\section{Cation inversion in a spinel from end-member energies}

\subsection{Premises and site fractions}

A spinel $AB_2\mathrm{O}_4$ has, per formula unit, one tetrahedral and two octahedral cation sites. Let $A$ be a divalent cation and $B$ a trivalent one. Parentheses denote the tetrahedral sublattice and square brackets the octahedral one. The degree of inversion $x$ is the amount of $B$ on tetrahedral sites per formula unit:
\begin{equation}
(A_{1-x}B_x)[A_xB_{2-x}]\mathrm{O}_4,\qquad 0\le x\le 1 .
\label{eq:formula}
\end{equation}
The value $x=0$ is the normal spinel and $x=1$ the inverse spinel. For magnetite, $\mathrm{Fe_3O_4}$, the species are $A=\mathrm{Fe}^{2+}$ and $B=\mathrm{Fe}^{3+}$, treated as distinguishable.

The derivation rests on the following premises.
\begin{enumerate}
\item The crystal is closed and stoichiometric. All cation sites and all oxygen sites are filled, there are no interstitials, and the valences are fixed.
\item Temperature $T$ and pressure $p$ are fixed, and cations can exchange between the sublattices until the Gibbs energy is minimal.
\item Cations are distributed at random within each sublattice, and the two sublattices are statistically independent.
\item The non-configurational Gibbs energy is the average of end-member energies over this distribution. Further interaction terms and a separate magnetic ordering term are set to zero.
\end{enumerate}

Let $y'_i$ be the fraction of tetrahedral sites holding species $i$, and $y''_j$ the fraction of octahedral sites holding species $j$. Equation~\eqref{eq:formula} gives
\begin{equation}
y'_A=1-x,\quad y'_B=x,\quad y''_A=\frac{x}{2},\quad y''_B=1-\frac{x}{2}.
\label{eq:fractions}
\end{equation}
The amount of $A$ is $y'_A+2y''_A=1$ and that of $B$ is $y'_B+2y''_B=2$, whatever the value of $x$. The charge of one divalent and two trivalent cations balances that of four $\mathrm{O}^{2-}$ ions. Composition and neutrality thus leave $x$ as the one free internal variable.

\subsection{The reference energy}

Placing a single species on each cation sublattice produces four end members $(i)[j]_2\mathrm{O}_4$. Their Gibbs energies per mole of formula units are written $G_{ij}$, with the tetrahedral species first. Since the sublattices are independent and the energy is averaged over their distribution, each end member enters with weight $y'_iy''_j$:
\begin{equation}
\begin{split}
G_{\mathrm{ref}}={}&(1-x)\frac{x}{2}\,G_{AA}
+(1-x)\left(1-\frac{x}{2}\right)G_{AB}\\
&+\frac{x^2}{2}\,G_{BA}
+x\left(1-\frac{x}{2}\right)G_{BB}.
\end{split}
\label{eq:gref}
\end{equation}
The four weights expand to
\begin{equation}
\frac{x}{2}-\frac{x^2}{2},\qquad
1-\frac{3x}{2}+\frac{x^2}{2},\qquad
\frac{x^2}{2},\qquad
x-\frac{x^2}{2},
\end{equation}
in the order $AA$, $AB$, $BA$, $BB$. Collecting equal powers of $x$ gives
\begin{equation}
G_{\mathrm{ref}}=G_{AB}+\alpha x+\beta x^2,
\label{eq:quadratic}
\end{equation}
with
\begin{equation}
\alpha=\frac{G_{AA}}{2}+G_{BB}-\frac{3}{2}G_{AB},
\qquad
\beta=\frac{G_{AB}+G_{BA}-G_{AA}-G_{BB}}{2}.
\label{eq:alphabeta}
\end{equation}
The quadratic dependence on inversion follows from multiplying two site fractions, each linear in $x$.

Setting $x=1$ in Eq.~\eqref{eq:quadratic} shows that $\alpha+\beta=(G_{BA}+G_{BB})/2-G_{AB}$. This sum is the change in reference energy from the normal to the inverse spinel.

\subsection{The configurational entropy}

One mole of formula units contains $N$ tetrahedral and $2N$ octahedral sites, where $N$ is the number of formula units in a mole. The number of cation arrangements is
\begin{equation}
W=\frac{N!}{[N(1-x)]!\,[Nx]!}\;
\frac{(2N)!}{[Nx]!\,[N(2-x)]!}.
\label{eq:count}
\end{equation}
Use $S_{\mathrm{conf}}=k_{\mathrm B}\ln W$, Stirling's formula $\ln M!\simeq M\ln M-M$ for large $M$, and $Nk_{\mathrm B}=R$. The terms linear in $M$ cancel on each sublattice, because the occupations add up to the number of sites. The result is
\begin{equation}
\begin{split}
S_{\mathrm{conf}}=-R\Big[&(1-x)\ln(1-x)+x\ln x\\
&+x\ln\frac{x}{2}+(2-x)\ln\left(1-\frac{x}{2}\right)\Big].
\end{split}
\label{eq:entropy}
\end{equation}
The octahedral terms carry the factor 2 for two sites per formula unit; it has been multiplied into the fractions $x/2$ and $1-x/2$.

Differentiating term by term,
\begin{equation}
\begin{split}
\frac{\mathrm{d}S_{\mathrm{conf}}}{\mathrm{d}x}
=-R\Big[&-\ln(1-x)-1+\ln x+1\\
&+\ln\frac{x}{2}+1-\ln\left(1-\frac{x}{2}\right)-1\Big].
\end{split}
\end{equation}
The constants cancel. Since $(x/2)/(1-x/2)=x/(2-x)$,
\begin{equation}
\frac{\mathrm{d}S_{\mathrm{conf}}}{\mathrm{d}x}=-R\,\Lambda(x),
\qquad
\Lambda(x)=\ln\frac{x^2}{(1-x)(2-x)} .
\label{eq:lambda}
\end{equation}
By Eq.~\eqref{eq:fractions}, the argument of the logarithm equals $y'_By''_A/(y'_Ay''_B)$. It is the site-fraction quotient of the exchange
\begin{equation}
(A)+[B]\rightleftharpoons(B)+[A].
\end{equation}

\subsection{The inversion equation}

The molar Gibbs energy is $G=G_{\mathrm{ref}}-TS_{\mathrm{conf}}$. Its slope at fixed $T$ and $p$ is
\begin{equation}
\frac{\mathrm{d}G}{\mathrm{d}x}=\alpha+2\beta x+RT\,\Lambda(x).
\label{eq:slope}
\end{equation}
For finite $\alpha$ and $\beta$ and $T>0$, this slope tends to $-\infty$ as $x\to0$ and to $+\infty$ as $x\to1$. The continuous function $G$ therefore has its minimum strictly between the two ends, where the slope vanishes:
\begin{equation}
\boxed{\;-RT\ln\frac{x^2}{(1-x)(2-x)}=\alpha+2\beta x\;}
\label{eq:inversion}
\end{equation}
Substitution of Eq.~\eqref{eq:alphabeta} gives the end-member form,
\begin{equation}
\begin{split}
-RT\ln\frac{x^2}{(1-x)(2-x)}={}&
\frac{G_{AA}}{2}+G_{BB}-\frac{3}{2}G_{AB}\\
&+x\,(G_{AB}+G_{BA}-G_{AA}-G_{BB}).
\end{split}
\label{eq:endmember}
\end{equation}

A stationary point is the minimum if the curvature is positive throughout the interval. A second differentiation yields
\begin{equation}
\frac{\mathrm{d}^2G}{\mathrm{d}x^2}=2\beta+RT\,\Lambda'(x),
\qquad
\Lambda'(x)=\frac{2}{x}+\frac{1}{1-x}+\frac{1}{2-x}.
\label{eq:curvature}
\end{equation}
Every term of $\Lambda'$ is positive for $0<x<1$, so $\beta\ge0$ guarantees a single solution. For negative $\beta$, use the identity
\begin{equation}
\frac{2}{x}+\frac{1}{1-x}
=(1+\sqrt2)^2+\frac{\left[\sqrt2\,(1-x)-x\right]^2}{x(1-x)} .
\label{eq:bound}
\end{equation}
The last term is not negative, and $1/(2-x)>1/2$. Hence $\Lambda'>7/2+2\sqrt2$, and
\begin{equation}
RT\left(\frac{7}{2}+2\sqrt2\right)\ge-2\beta
\label{eq:unique}
\end{equation}
is a sufficient condition for a single solution, which is then the equilibrium state.

\subsection{What the end-member energies determine}

With the stated valences, the charges of the end members per formula unit are
\begin{equation}
z_{AA}=-2,\qquad z_{AB}=0,\qquad z_{BA}=-1,\qquad z_{BB}=+1 .
\end{equation}
Three end members are charged, whereas the crystal in Eq.~\eqref{eq:formula} is neutral. Consider the replacement
\begin{equation}
G_{ij}\longrightarrow G_{ij}+c+\varphi z_{ij},
\label{eq:gauge}
\end{equation}
with arbitrary molar energies $c$ and $\varphi$. In $\alpha$ the added terms are
\begin{equation}
c\left(\frac12+1-\frac32\right)+\varphi(-1+1)=0,
\end{equation}
and in $\beta$ they are
\begin{equation}
\frac{c(1+1-1-1)+\varphi(0-1+2-1)}{2}=0 .
\end{equation}
The inversion equation is therefore unchanged.

The expressions for $\alpha$ and $\beta$ are linearly independent, since $G_{BA}$ occurs in $\beta$ but not in $\alpha$. Four energies subject to two independent linear relations leave a two-parameter family, and Eq.~\eqref{eq:gauge} supplies both parameters. Knowledge of $\alpha$ and $\beta$ thus fixes the four end-member energies up to a common zero and a term proportional to charge.

\subsection{The Navrotsky--Kleppa case}

The coefficient $\beta$ vanishes when
\begin{equation}
G_{AB}+G_{BA}=G_{AA}+G_{BB}.
\end{equation}
The energy of changing the tetrahedral species is then the same for either octahedral species. Equation~\eqref{eq:inversion} becomes
\begin{equation}
\frac{x^2}{(1-x)(2-x)}=\kappa,\qquad \kappa=\mathrm{e}^{-\alpha/(RT)} .
\label{eq:nk}
\end{equation}
With $\alpha$ a temperature-independent interchange enthalpy, this is the Navrotsky--Kleppa model. Clearing the denominator gives
\begin{equation}
(1-\kappa)x^2+3\kappa x-2\kappa=0 .
\end{equation}
For $\kappa\ne1$, the root lying between 0 and 1 is
\begin{equation}
x=\frac{-3\kappa+\sqrt{\kappa^2+8\kappa}}{2(1-\kappa)}
=\frac{4\kappa}{3\kappa+\sqrt{\kappa^2+8\kappa}} .
\label{eq:nkroot}
\end{equation}
The second form follows on multiplying numerator and denominator of the first by the conjugate of its numerator. It also holds at $\kappa=1$, where the quadratic equation becomes linear and gives $x=2/3$.

\subsection{Approach to the random distribution}

Now let $\alpha$ and $\beta$ be independent of temperature. Since $0<x<1$, the quantity $\alpha+2\beta x$ stays bounded, so Eq.~\eqref{eq:inversion} requires $\Lambda(x)\to0$ as $T\to\infty$. The limiting inversion satisfies
\begin{equation}
x^2=(1-x)(2-x)=2-3x+x^2
\quad\Longrightarrow\quad x=\frac23 .
\label{eq:random}
\end{equation}
Because $\Lambda$ is continuous and strictly increasing, $\Lambda\to0$ implies $x\to2/3$. Both sublattices then contain one third $A$ and two thirds $B$.

The first correction follows by setting $\epsilon=1/(RT)$ and differentiating $\Lambda(x)+\epsilon(\alpha+2\beta x)=0$ with respect to $\epsilon$ at $\epsilon=0$:
\begin{equation}
\Lambda'\!\left(\frac23\right)\frac{\mathrm{d}x}{\mathrm{d}\epsilon}
+\alpha+\frac43\beta=0,
\qquad
\Lambda'\!\left(\frac23\right)=\frac{27}{4}.
\end{equation}
Consequently,
\begin{equation}
x=\frac23-\frac{4}{27RT}\left(\alpha+\frac43\beta\right)+O(T^{-2}).
\label{eq:highT}
\end{equation}

The side from which $x$ approaches its limit can also be found without this expansion. At $x=2/3$ the slope in Eq.~\eqref{eq:slope} is $\alpha+4\beta/3$. If condition~\eqref{eq:unique} holds, the slope increases with $x$, so a negative value at $2/3$ places the equilibrium above $2/3$. Differentiating the equilibrium condition with respect to temperature gives
\begin{equation}
\frac{\mathrm{d}x}{\mathrm{d}T}
=-\frac{R\,\Lambda(x)}{2\beta+RT\,\Lambda'(x)} .
\label{eq:trend}
\end{equation}
For $x>2/3$ both $\Lambda$ and the denominator are positive, and inversion decreases on heating.

\subsection{Illustration: a model of magnetite}

Consider $\mathrm{Fe_3O_4}$ at $T=1200$~K, with $A=\mathrm{Fe}^{2+}$ and $B=\mathrm{Fe}^{3+}$. The end-member energies are assumed parameters of a model, taken as independent of temperature and counted from an arbitrary common zero:
\begin{equation}
\begin{aligned}
G_{AA}&=30\ \mathrm{kJ\,mol^{-1}},&
G_{AB}&=20\ \mathrm{kJ\,mol^{-1}},\\
G_{BA}&=10\ \mathrm{kJ\,mol^{-1}},&
G_{BB}&=20\ \mathrm{kJ\,mol^{-1}}.
\end{aligned}
\end{equation}
Equation~\eqref{eq:alphabeta} gives
\begin{equation}
\alpha=5.00\ \mathrm{kJ\,mol^{-1}},\qquad
\beta=-10.0\ \mathrm{kJ\,mol^{-1}} .
\end{equation}

At $900$~K the left side of condition~\eqref{eq:unique} is $47.4$~kJ\,mol$^{-1}$, which exceeds $-2\beta=20.0$~kJ\,mol$^{-1}$. The left side grows with temperature, so the model has a single equilibrium inversion at every temperature from $900$~K upward.

Solving Eq.~\eqref{eq:inversion} numerically at $1200$~K gives
\begin{equation}
x=0.819 .
\end{equation}
For this value the site-fraction quotient is $3.13$, and both sides of Eq.~\eqref{eq:inversion} equal $-11.4$~kJ\,mol$^{-1}$. The fraction of tetrahedral sites occupied by $\mathrm{Fe}^{3+}$ is $0.819$, and the fraction of octahedral sites occupied by $\mathrm{Fe}^{2+}$ is $x/2=0.409$.

Setting $\beta=0$ while retaining $\alpha$ would give $x=0.591$ from Eq.~\eqref{eq:nkroot}, on the other side of $2/3$. The negative $\beta$ thus moves this model from below the random distribution to above it. Since $\alpha+4\beta/3=-8.33$~kJ\,mol$^{-1}$ is negative, Eq.~\eqref{eq:trend} predicts decreasing inversion on heating. In agreement with this, the model gives $x=0.872$ at $900$~K and the smaller value $x=0.819$ at $1200$~K.

How does the inversion approach the random value $2/3$ on heating, and what part does $\beta$ play? The figure shows $x$ against $T$ for the model with $\alpha=5.00$~kJ\,mol$^{-1}$ and $\beta=-10.0$~kJ\,mol$^{-1}$, together with its expansion~\eqref{eq:highT} up to the $1/T$ term and the solution for the same $\alpha$ with $\beta=0$. The full model falls towards $2/3$ from above, whereas the case $\beta=0$ rises towards it from below; the expansion underestimates the inversion of the full model, by less as the temperature increases.

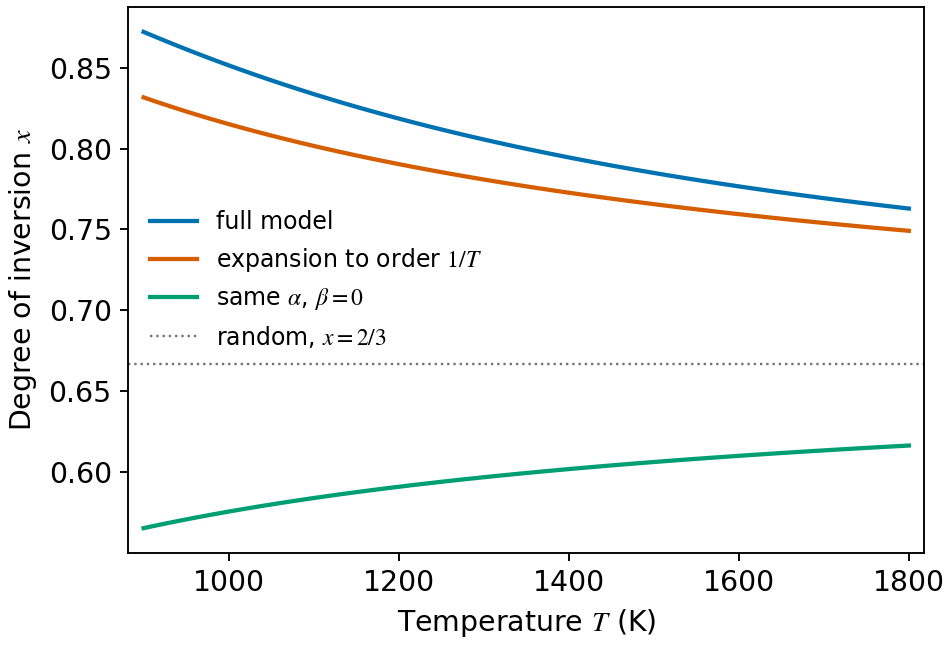

